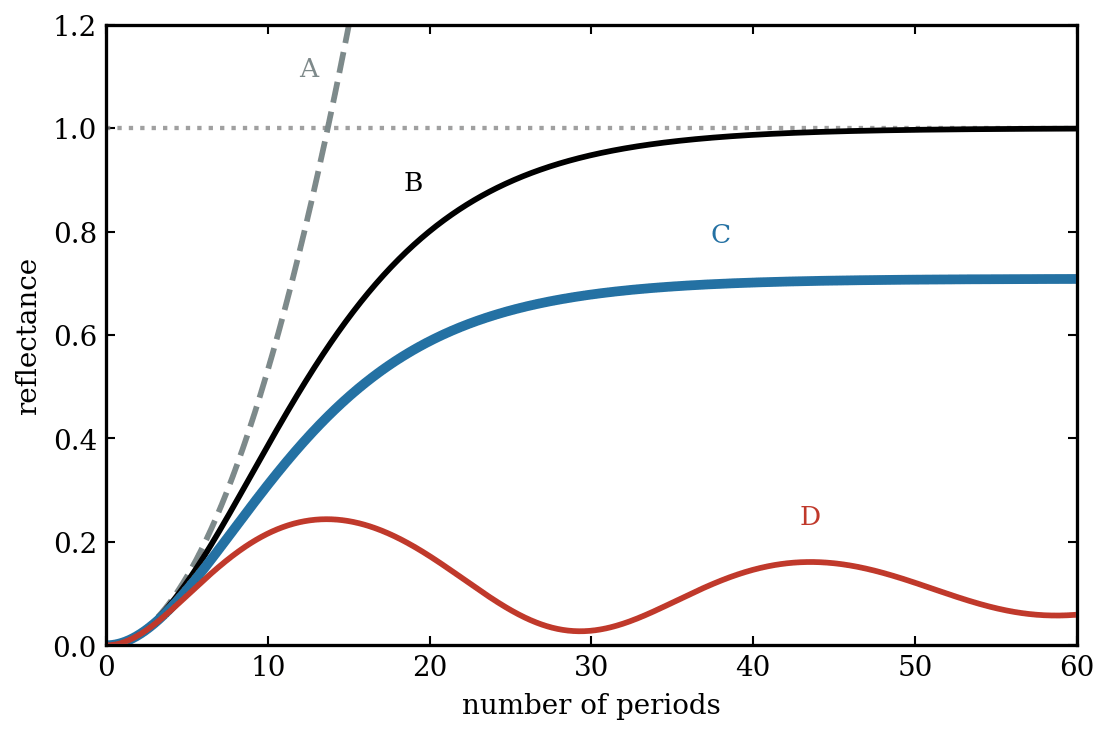

A mirror for extreme ultraviolet light is a stack of many weak reflectors. The curves are computed for alternating absorber and spacer layers with a period of 7.02 nm, lit at 6° from the normal. Four steps lead to the idea of *coupled waves*.

**Addition in phase.** Let one period reflect an amplitude $\kappa$. If $N$ periods add in step, the amplitude is $r=\kappa N$ and the reflectance $R=\kappa^2N^2$: the parabola A. It meets the dotted line where $\kappa N=1$, so the crossing gives $\kappa\approx0.073$. Beyond it, A returns more light than arrives.

**Reflection back down.** Light returning from below is itself partly reflected downward by each period it passes. A period added on top therefore changes the amplitude by

$$\frac{dr}{dN}=\kappa\,(1-r^2),\qquad r=\tanh\kappa N .$$

This is the behaviour of B, computed at 13.5 nm without absorption. Drop vertically from the crossing of A with the dotted line: B should stand at $\tanh^2 1\approx0.58$ there, and it does. The length that ends the parabola's validity also sets how fast the mirror saturates.

**Loss.** C restores absorption. If a round trip through one period costs a fraction $\ell$ of the amplitude, then

$$\frac{dr}{dN}=\kappa\,(1-r^2)-\ell r .$$

Growth stops when the two terms balance, at $\ell=\kappa(1-r^2)/r$. Take the square root of the plateau height of C as $r$, and $\ell$ comes out near 0.025. The layers' optical constants give 0.026 directly. The plateau thus measures a ratio, loss against reflection per period; more periods cannot raise it.

**Phase slip.** D keeps the absorption but moves the wavelength to 14.0 nm, with the optical constants held fixed. The stack's Bragg wavelength, refraction included, is 13.42 nm, so each period's contribution slips in phase by

$$\varphi=2\pi\left(1-\frac{13.42}{14.0}\right)\approx0.26\ \text{rad}.$$

Simple addition of the contributions would cancel after $2\pi/\varphi\approx24$ periods. Look for the first minimum of D after the start: it comes clearly later. Coupling again supplies the correction. Without loss, the two waves exchange energy with a first return to zero at

$$N=\frac{\pi}{\sqrt{(\varphi/2)^2-\kappa^2}}\approx29 .$$

Absorption leaves the minimum above zero and makes the second maximum lower than the first.

The square root also holds the general rule. For $|\varphi|/2>\kappa$ it is real, and the reflectance oscillates with depth. For $|\varphi|/2<\kappa$ it is imaginary, the oscillation becomes exponential decay of the light into the stack, and the reflectance climbs to a plateau. The strength of one period's reflection therefore fixes both how many periods a mirror needs and how wide a band of wavelengths it reflects: stronger periods make a mirror that is thinner and broader in band.

Timing: a run of the calculation behind this needed under 0.01 s on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
